**Symmetric linearisation of the long-channel drain current about the potential midpoint**

**Statement**

Let ψ₀ and ψ_L be the surface band bendings at the source and drain ends of a long-channel pMOSFET, both counted positive towards inversion. Define

ψₘ = (ψ₀ + ψ_L)/2,  D = ψ_L − ψ₀,

αₘ = 1 + γ/(2√ψₘ),  H = Qₘ/(αₘCox) + φt.

Here Qₘ is the magnitude of the inversion charge per area at ψ = ψₘ, Cox the insulator capacitance per area, γ the body factor and φt = kT/q. If the inversion charge is replaced by its tangent at ψₘ, and if |D| < 2H, then:

(a) The drain current is I_D = β αₘ H D, with β = μ Cox W/L.

(b) The band bending equals ψₘ at the position yₘ = (L/2)[1 + D/(4H)], measured from the source.

(c) Interchanging the source and drain voltages changes I_D into −I_D exactly.

(d) The drift current of the untruncated charge-sheet model exceeds that of the linearised model by βγD³/(96 ψₘ^(3/2)) to leading order in D. This is one quarter of the leading drift error of linearisation at the source.

**Premises and conventions**

1. The body is uniformly doped n-type silicon with donor density N. If φ is the electrostatic potential relative to the neutral body, then ψ = −φ. The gate variable is V_G = −(V_GB − V_FB), where V_GB is the gate-body voltage and V_FB the flat-band voltage. Both ψ and V_G are positive in inversion.

2. The gradual-channel approximation holds: the vertical field is found at each y from a one-dimensional problem. The channel has uniform width W, length L and constant hole mobility μ. The current is stationary, without recombination or leakage, so it is the same at every y.

3. The charge-sheet approximation holds. The depletion charge per area is γCox√ψ, with γ = √(2qεsN)/Cox and εs the permittivity of silicon. The inversion charge is the remainder of the total semiconductor charge.

4. Holes obey Boltzmann statistics and the Einstein relation, so their diffusion coefficient is μφt.

5. I_D is positive when it flows from source to drain inside the channel.

**Step 1: inversion charge**

Gauss's law at the insulator gives a total semiconductor charge per area of magnitude Cox(V_G − ψ). Subtracting the depletion charge leaves the inversion charge

Q(ψ) = Cox(V_G − ψ − γ√ψ).  (1)

Its first two derivatives are

dQ/dψ = −Cox[1 + γ/(2√ψ)],  d²Q/dψ² = Cox γ/(4ψ^(3/2)).  (2)

**Step 2: current equation**

The field along the channel is −dφ/dy = dψ/dy. Holes drift along the field and diffuse down their density gradient, so

I_D = μW[Q dψ/dy − φt dQ/dy].  (3)

Integrate from y = 0 to y = L. The left side becomes I_D L because I_D does not depend on y. On the right, the integration variable of the first term changes from y to ψ, and the second term is a total derivative:

I_D = (μW/L){∫Q dψ + φt[Q(ψ₀) − Q(ψ_L)]}.  (4)

The integral runs from ψ₀ to ψ_L. Equation (4) is the charge-sheet current against which the linearised results are compared below.

**Step 3: linearisation at the midpoint**

Write u = ψ − ψₘ. By (2), the slope of Q at ψₘ is −αₘCox, so the tangent is

Q_lin = Qₘ − αₘCox u.  (5)

Inserting (5) into (3), with dQ_lin/dy = −αₘCox du/dy, gives

I_D = μW[Qₘ − αₘCox u + φtαₘCox] du/dy = μW Cox αₘ(H − u) du/dy.  (6)

The last form follows from the definition of H. At the two ends u = −D/2 and u = +D/2. Integrating (6) over the channel gives

I_D L = μW Cox αₘ[Hu − u²/2], taken between −D/2 and +D/2.

The quadratic term has the same value at both limits and cancels. What remains is HD, hence

I_D = β αₘ H D.  (7)

This proves (a). Since αₘH = Qₘ/Cox + αₘφt, the current splits into a drift part βQₘD/Cox and a diffusion part βαₘφtD.

**Step 4: position of the midpoint**

Integrate (6) from the source to the point where u = 0:

I_D yₘ = μW Cox αₘ[0 − (−HD/2 − D²/8)] = μW Cox αₘ(HD/2 + D²/8).

Dividing by I_D from (7) gives, for D ≠ 0,

yₘ = L[1/2 + D/(8H)] = (L/2)[1 + D/(4H)].  (8)

This proves (b). For D > 0 the midpoint in potential lies on the drain side of the midpoint in space.

The same integration from yₘ to a general y gives HD(y − yₘ)/L = Hu − u²/2. Of the two roots of this quadratic, the one that vanishes at yₘ is

ψ(y) = ψₘ + H − √[H² − 2HD(y − yₘ)/L].  (9)

At y = L the radicand is H² − HD + D²/4 = (H − D/2)², and at y = 0 it is (H + D/2)². The condition |D| < 2H makes both brackets positive, so (9) returns ψ_L and ψ₀ at the ends. The radicand is linear in y, so it stays positive between them.

**Step 5: source–drain symmetry**

The end values ψ₀ and ψ_L must follow from the terminal voltages by one and the same rule. Let V be the amount by which the hole quasi-Fermi potential lies below the body potential. It equals the body-source voltage at y = 0 and the body-drain voltage at y = L. With φF = φt ln(N/nᵢ), where nᵢ is the intrinsic density, the hole density is N exp[(ψ − 2φF − V)/φt]. Neglecting electrons in the depleted layer, Poisson's equation in the depth x reads

d²ψ/dx² = (qN/εs){1 + exp[(ψ − 2φF − V)/φt]}.

Multiply by 2dψ/dx and integrate from the neutral body, where ψ and dψ/dx vanish, to the surface. The exponential at the lower limit is omitted as a further premise. Gauss's law, εs|dψ/dx| = Cox(V_G − ψ), then gives

V_G − ψ = γ√{ψ + φt exp[(ψ − 2φF − V)/φt]}.  (10)

The left side falls with ψ and the right side rises, so (10) has at most one solution for given V. Raising V lowers the right side at fixed ψ and moves the solution to larger ψ.

The same equation serves both ends. Interchanging the source and drain voltages, with gate and body voltages fixed, therefore interchanges ψ₀ and ψ_L. The sum ψ₀ + ψ_L is unchanged, and with it ψₘ, Qₘ, αₘ and H, while D changes sign. By (7), I_D changes sign and keeps its magnitude. This proves (c).

**Step 6: errors of the midpoint expansion**

Errors are defined as the charge-sheet current (4) minus the linearised current. The terms of Q linear in ψ are reproduced without error, so the error comes from the square root alone. Because both end values are positive, |D|/2 < ψₘ, and the Taylor series converges throughout the channel:

√(ψₘ + u) = √ψₘ + u/(2√ψₘ) − u²/(8ψₘ^(3/2)) + u³/(16ψₘ^(5/2)) + …  (11)

*Drift part.* Odd powers of u integrate to zero over the symmetric interval, and ∫u² du = D³/12. Multiplying the quadratic term of (11) by −γ gives

drift error = βγD³/(96 ψₘ^(3/2)) + terms of order D⁵.  (12)

*Diffusion part.* The charge difference in (4) contains γ(√ψ_L − √ψ₀). Here even powers of u cancel, and the linear power is already in αₘD. The cubic power leaves 2(D/2)³/(16ψₘ^(5/2)), so

diffusion error = βφtγD³/(64 ψₘ^(5/2)) + terms of order D⁵.  (13)

The ratio of (13) to (12) is 3φt/(2ψₘ) to leading order.

**Step 7: comparison with linearisation at the source**

Let w = ψ − ψ₀ and αs = 1 + γ/(2√ψ₀). The tangent at the source, Q(ψ₀) − αsCox w, gives by the same integration

I_s = β[Q(ψ₀)D/Cox − αsD²/2 + αsφtD].  (14)

The first omitted term of the square root is −w²/(8ψ₀^(3/2)), and ∫w² dw from 0 to D is D³/3. The leading errors are therefore

drift error = βγD³/(24 ψ₀^(3/2)),  diffusion error = −βφtγD²/(8 ψ₀^(3/2)).  (15)

As D tends to zero, ψ₀/ψₘ tends to 1, and the ratio of the drift error (12) to that in (15) tends to 24/96 = 1/4. This completes the proof of (d).

The factor of one quarter belongs to the drift part. The diffusion error of source linearisation is of second order in D, whereas that of midpoint linearisation is of third order. The two leading terms in (15) add up to βγD²(D − 3φt)/(24ψ₀^(3/2)), which is negative for 0 < D < 3φt.

**Illustration: a silicon pMOSFET in moderate inversion**

The source is tied to the body, so V = 0 at the source and V = V_SD at the drain. The conditions are T = 300 K, V_G = 1.2 V and V_SD = 0.1 V. The static dielectric constant of silicon is 11.7 (compiled value, Ioffe Institute, 300 K). The remaining data are assumed parameters of a model transistor:

- gate insulator of relative permittivity 3.9 and thickness 5 nm
- donor density N = 10¹⁷ cm⁻³ and φF = 0.42 V
- hole mobility μ = 100 cm²/(V s)
- W = 10 μm and L = 1 μm

*Device constants.* These data give φt = 25.9 mV, Cox = 0.691 μF/cm², γ = 0.264 V^(1/2) and β = 0.691 mA/V².

*End potentials.* Solving (10) at the two ends gives ψ₀ = 0.9062 V and ψ_L = 0.9406 V. Moderate inversion is taken here, by convention, to mean that ψ₀ − 2φF lies between 0 and 6φt at the source. Its value is 2.56 φt, so the condition is met.

*Midpoint quantities.*

ψₘ = 0.9234 V,  D = 34.4 mV

Qₘ/Cox = 23.1 mV,  αₘ = 1.137,  H = 46.2 mV

The condition |D| < 2H is satisfied.

*Current.* Equation (7) gives

I_D = β αₘ H D = 1.248 μA.

Drift contributes 0.549 μA and diffusion 0.699 μA, so diffusion is the larger part in this model transistor.

*Midpoint position.* Equation (8) gives yₘ/L = 0.593.

*Errors.* Evaluating (4) without linearisation gives the following differences, charge-sheet current minus linearised current:

| Expansion point | Drift error (nA) | Diffusion error (nA) | Total error (nA) |
|---|---|---|---|
| Midpoint ψₘ | 0.0871 | 0.00366 | 0.0908 |
| Source ψ₀ | 0.353 | −0.793 | −0.440 |

The ratio of the two drift errors is 0.247, close to the limiting value 1/4. The total error at the source is negative, in accordance with D < 3φt. The total error of the midpoint formula is 72.7 parts per million of the charge-sheet current.

The plot below shows the drift and total errors of both expansions against D, with ψ₀ held at 0.9062 V and T, γ and β as above; V_G cancels from these differences. The drift error of the midpoint expansion stays well below that of the source expansion, and its total error nearly coincides with its drift error. The total error at the source is negative at small D and changes sign close to D = 3φt = 77.6 mV, where its drift and diffusion parts cancel.

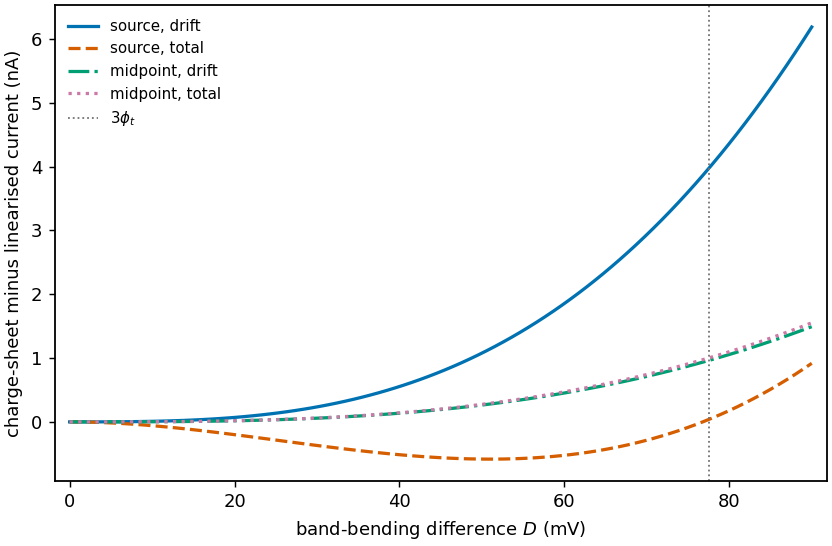

